# Appendix: Limits and scaling of the two-level Λ solution

## A.1 Model and closed solution

Two electrons occupy two real orthonormal spatial orbitals. The state space is spanned by the determinant $\Phi$, with both electrons in orbital 1, and the double excitation $D$, with both in orbital 2. Singly excited configurations are excluded. With the reference energy $E_\Phi$ as zero, the Hamiltonian is

$$H=\begin{pmatrix}0&K\\K&2\Delta\end{pmatrix}.\tag{1}$$

Here $K>0$ is the exchange integral, and $2\Delta=E_D-E_\Phi$ may have either sign. Both depend smoothly on a parameter $x$, and a prime denotes $d/dx$.

In coupled-cluster doubles theory (CCD), $T=t\,|D\rangle\langle\Phi|$ and $T^2=0$, so $e^{\pm T}=1\pm T$. Projecting $e^{-T}He^{T}\Phi$ on $\Phi$ and $D$ gives the correlation energy and the amplitude equation,

$$E_c=Kt,\qquad \Omega=K+2\Delta t-Kt^2=0.\tag{2}$$

The Lagrangian $L=Kt+\lambda\Omega$ is stationary in $t$ when $K+2\lambda(\Delta-Kt)=0$, which is the Λ equation. Substituting $2\Delta=K(t^2-1)/t$ from (2) yields

$$\lambda=\frac{t}{1+t^2},\qquad \lambda-t=-\frac{t^3}{1+t^2}.\tag{3}$$

Stationarity removes $t'$ and $\lambda'$ from the derivative $E^x=dE_c/dx$:

$$E^x=\left[t+\lambda(1-t^2)\right]K'+2\lambda t\,\Delta'=2\lambda K'+n\Delta',\qquad n=2\lambda t=\frac{2t^2}{1+t^2}.\tag{4}$$

Raising the energy of orbital 2 by $\epsilon$ raises $\Delta$ by $\epsilon$, so $n$ is the response occupation of that orbital.

By (2), $(c_\Phi,c_D)=(1,t)/\sqrt{1+t^2}$ is a normalised eigenvector of $H$ with eigenvalue $E_c$. It has $c_\Phi c_D=\lambda$ and $2c_D^2=n$. Equation (4) therefore reproduces the occupation and the Hellmann–Feynman derivative of full configuration interaction in this space.

## A.2 Dimensional analysis

The two energies in (1) form one dimensionless ratio, $u=\Delta/K$. With $q=\sqrt{1+u^2}$, the lower-energy root of (2) gives

$$t=u-q,\qquad \lambda=-\frac{1}{2q},\qquad n=1-\frac{u}{q}=\frac{dt}{du},\qquad E_c=K(u-q).\tag{5}$$

Scaling $K$ and $\Delta$ by a common positive factor scales $E_c$ and leaves $t$, $\lambda$ and $n$ unchanged. Euler's theorem for homogeneous functions then gives $E_c=2\lambda K+n\Delta$.

Reversing the sign of $u$ maps $t\to1/t$, $\lambda\to\lambda$ and $n\to2-n$. The multiplier is $-K$ divided by the gap $2Kq$ between the eigenvalues of $H$. Since $q\ge1$, it follows that $|\lambda|\le1/2$.

## A.3 The three regimes

The binomial series are

$$q=|u|+\frac{1}{2|u|}-\frac{1}{8|u|^3}+\dots\quad(|u|>1),\qquad q=1+\frac{u^2}{2}-\frac{u^4}{8}+\dots\quad(|u|<1).$$

Inserting them in (5) gives the leading terms and first corrections.

| Quantity | Weak coupling, $u\gg1$ | Near degeneracy, $\lvert u\rvert\ll1$ | Inverted order, $u\ll-1$ |
|---|---|---|---|
| $t$ | $-\frac{1}{2u}+\frac{1}{8u^3}$ | $-1+u-\frac{u^2}{2}$ | $2u+\frac{1}{2u}$ |
| $\lambda$ | $-\frac{1}{2u}+\frac{1}{4u^3}$ | $-\frac12+\frac{u^2}{4}$ | $\frac{1}{2u}-\frac{1}{4u^3}$ |
| $n$ | $\frac{1}{2u^2}-\frac{3}{8u^4}$ | $1-u+\frac{u^3}{2}$ | $2-\frac{1}{2u^2}$ |
| $E_c$ | $-\frac{K^2}{2\Delta}+\frac{K^4}{8\Delta^3}$ | $-K+\Delta-\frac{1}{2}\frac{\Delta^2}{K}$ | $2\Delta+\frac{K^2}{2\Delta}$ |

At weak coupling, $\lambda$ and $t$ agree through second order in $1/u$, and $\lambda-t\simeq1/(8u^3)$. At degeneracy they differ by a factor of two, and the energy is linear in $K$. In the inverted regime $t$ diverges as the weight of $\Phi$ vanishes, while $\lambda$ tends to zero and the product $\lambda t$ tends to one.

The curves of $t$ and $\lambda$ run together at weak coupling and separate as $u$ falls through the crossover region $|u|<1$: $t$ keeps decreasing, while $\lambda$ turns back at its minimum of $-1/2$ at degeneracy. The occupation $n$ meanwhile rises from near zero through 1 towards 2. All three curves are the closed forms (5), which depend on $K$ and $\Delta$ only through $u$.

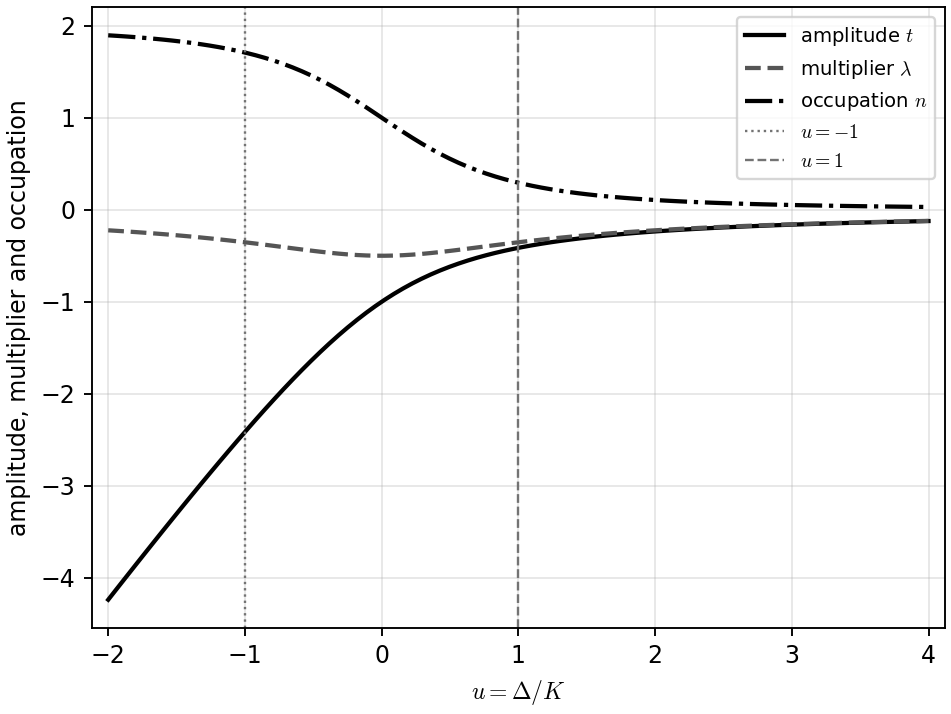

The limits of small $K$ and small $\Delta$ do not commute. Taking $K\to0$ first, at $\Delta>0$, gives $n\to0$, whereas taking $\Delta\to0$ first gives $n\to1$.

## A.4 Crossovers

**Convergence.** The finite singularities of $q$ are the branch points $u=\pm i$. The expansions in $u$ and in $1/u$ therefore exchange their domains of convergence at $|u|=1$. At $u=1$ the occupation is $n=1-1/\sqrt2$, or 0.293.

**Replacing the multiplier by the amplitude.** By (3), $t/\lambda=1+t^2$, so using $2t^2$ for $n$ makes a relative error $t^2$. Since $u=(1-t^2)/(2|t|)$, this error is below a tolerance $\eta$ when

$$u>u_\eta=\frac{1-\eta}{2\sqrt\eta}.\tag{6}$$

For a tolerance of 0.01, the threshold $u_\eta$ is 4.95.

**Curvature.** Equation (5) gives $\lambda'=uu'/(2q^3)$ and $n'=-u'/q^3$. Differentiating (4) and using $\Delta'=uK'+Ku'$ leads to

$$E^{xx}=2\lambda K''+n\Delta''-\frac{K\,u'^2}{q^3}.\tag{7}$$

At fixed $K$, the curvature $\partial^2E_c/\partial\Delta^2=-1/(Kq^3)$ has its largest magnitude, $1/K$, at degeneracy. It falls to half of that at $|u|=\sqrt{2^{2/3}-1}$, or 0.766, and decays as $K^2/|\Delta|^3$.

## A.5 Two-electron ions with hydrogenic s orbitals

Take the nonrelativistic Hamiltonian with a fixed point nucleus of charge $Z$, treated as continuous, in Hartree atomic units. The assumed model orbitals are hydrogenic with a common scale $\zeta$:

$$R_1=2\zeta^{3/2}e^{-\zeta r},\qquad R_2=\frac{\zeta^{3/2}}{2\sqrt2}\,(2-\zeta r)\,e^{-\zeta r/2}.$$

Orbital $k$ has the one-electron energy $(\zeta^2/2-Z\zeta)/k^2$. For s orbitals the repulsion integrals are

$$\int_0^\infty\!\!\int_0^\infty\frac{\rho(r_1)\rho(r_2)}{\max(r_1,r_2)}\,dr_1\,dr_2 .$$

The choices $\rho=r^2R_1^2$, $r^2R_2^2$ and $r^2R_1R_2$ give $J_{11}=5\zeta/8$, $J_{22}=77\zeta/2^9$ and $K=2^4\zeta/3^6$, respectively. Hence $E_\Phi=\zeta^2-2Z\zeta+J_{11}$ and $E_D=\zeta^2/4-Z\zeta/2+J_{22}$, and

$$K=\tfrac38w\zeta,\qquad \Delta=\tfrac38\zeta\,(2Z-\zeta-Z_0),\qquad u=\frac{2Z-\zeta-Z_0}{w}.\tag{8}$$

The constants are $Z_0=3^4/2^7$, or 0.6328, and $w=(2/3)^7$, or 0.0585. They fix the position and the width of the crossover. The energy $A=3w^2/16$ equals 17.5 meV.

**Orbital scale at fixed charge.** For small $\zeta$, expansion about $u_0=(2Z-Z_0)/w$ gives

$$E_c=\tfrac38\zeta\left[w\,t(u_0)-n(u_0)\,\zeta+O(\zeta^2)\right].$$

For $2Z>Z_0$ the configurations are degenerate at $\zeta=2Z-Z_0$. Large $\zeta$ lies in the inverted regime, with $E_c=2\Delta-A+O(1/\zeta)$.

**Nuclear charge.** From here on, assume $\zeta=Z$, so that $u=(Z-Z_0)/w$. The derivatives $K'=3w/8$ and $\Delta'=3(2Z-Z_0)/8$ then include the change of the orbitals with $Z$.

As $Z\to0$, $u$ tends to $u_*=-Z_0/w$, or −10.8. The occupation tends to 1.996, and $E_c=\tfrac38Z\,[w\,t(u_*)+n(u_*)Z+O(Z^2)]$.

For large $Z$, the weak-coupling column gives $n\simeq w^2/(2Z^2)$, $\lambda-t\simeq w^3/(8Z^3)$ and

$$E_c=-A\left(1+\frac{Z_0}{Z}\right)+O(Z^{-2}).\tag{9}$$

The two contributions to (4) are

$$2\lambda K'=-2\frac{A}{Z}-2\frac{AZ_0}{Z^2}+O(Z^{-3}),\qquad n\Delta'=2\frac{A}{Z}+3\frac{AZ_0}{Z^2}+O(Z^{-3}).$$

Their leading terms cancel, leaving $E^Z\simeq AZ_0/Z^2$, in agreement with the derivative of (9).

The region $|u|<1$ corresponds to charges between 0.574 and 0.691. The branch points lie at $Z=Z_0\pm iw$, so the series in $1/Z$ converges for $Z>\sqrt{Z_0^2+w^2}$, that is, above 0.6355. Condition (6), with the tolerance chosen there, holds for charges above 0.923.

## A.6 Model values for H⁻ and Li⁺

Equations (3)–(5) and (8), with $\zeta=Z$, give the following values.

| Quantity | H⁻ ($Z=1$) | Li⁺ ($Z=3$) |
|---|---|---|
| $K$ (eV) | 0.597 | 1.79 |
| $\Delta$ (eV) | 3.75 | 72.5 |
| $u$ | 6.27 | 40.4 |
| $t$ | −0.079197 | −0.012360 |
| $\lambda$ | −0.078704 | −0.012359 |
| $\lambda-t$ | 4.94 × 10⁻⁴ | 1.89 × 10⁻⁶ |
| $n$ | 0.0125 | 3.06 × 10⁻⁴ |
| $E_c$ (meV) | −47.3 | −22.1 |
| $2\lambda K'$ (meV) | -94.01 | -14.76 |
| $n\Delta'$ (meV) | 173.92 | 16.73 |
| $E^Z$ (meV) | 79.91 | 1.97 |

At $Z=1$ the total energy $E_\Phi+E_c$ is −0.3767 hartree, above the hydrogen-atom value of $-1/2$. The H⁻ column thus describes a model state that is not bound against loss of an electron.

Both ions lie on the weak-coupling side and satisfy (6). The leading term $-K^2/(2\Delta)$ equals $E_c/(1-t^2)$, so it overestimates $|E_c|$ by 0.631% for H⁻ and 0.0153% for Li⁺. The large-$Z$ limit $-A$ recovers 37.0% and 78.9% of $E_c$, respectively. For both ions the leading term in $1/u$ is the closer one: its relative correction is of order $w^2/(Z-Z_0)^2$, whereas that of the large-$Z$ limit is of order $Z_0/Z$.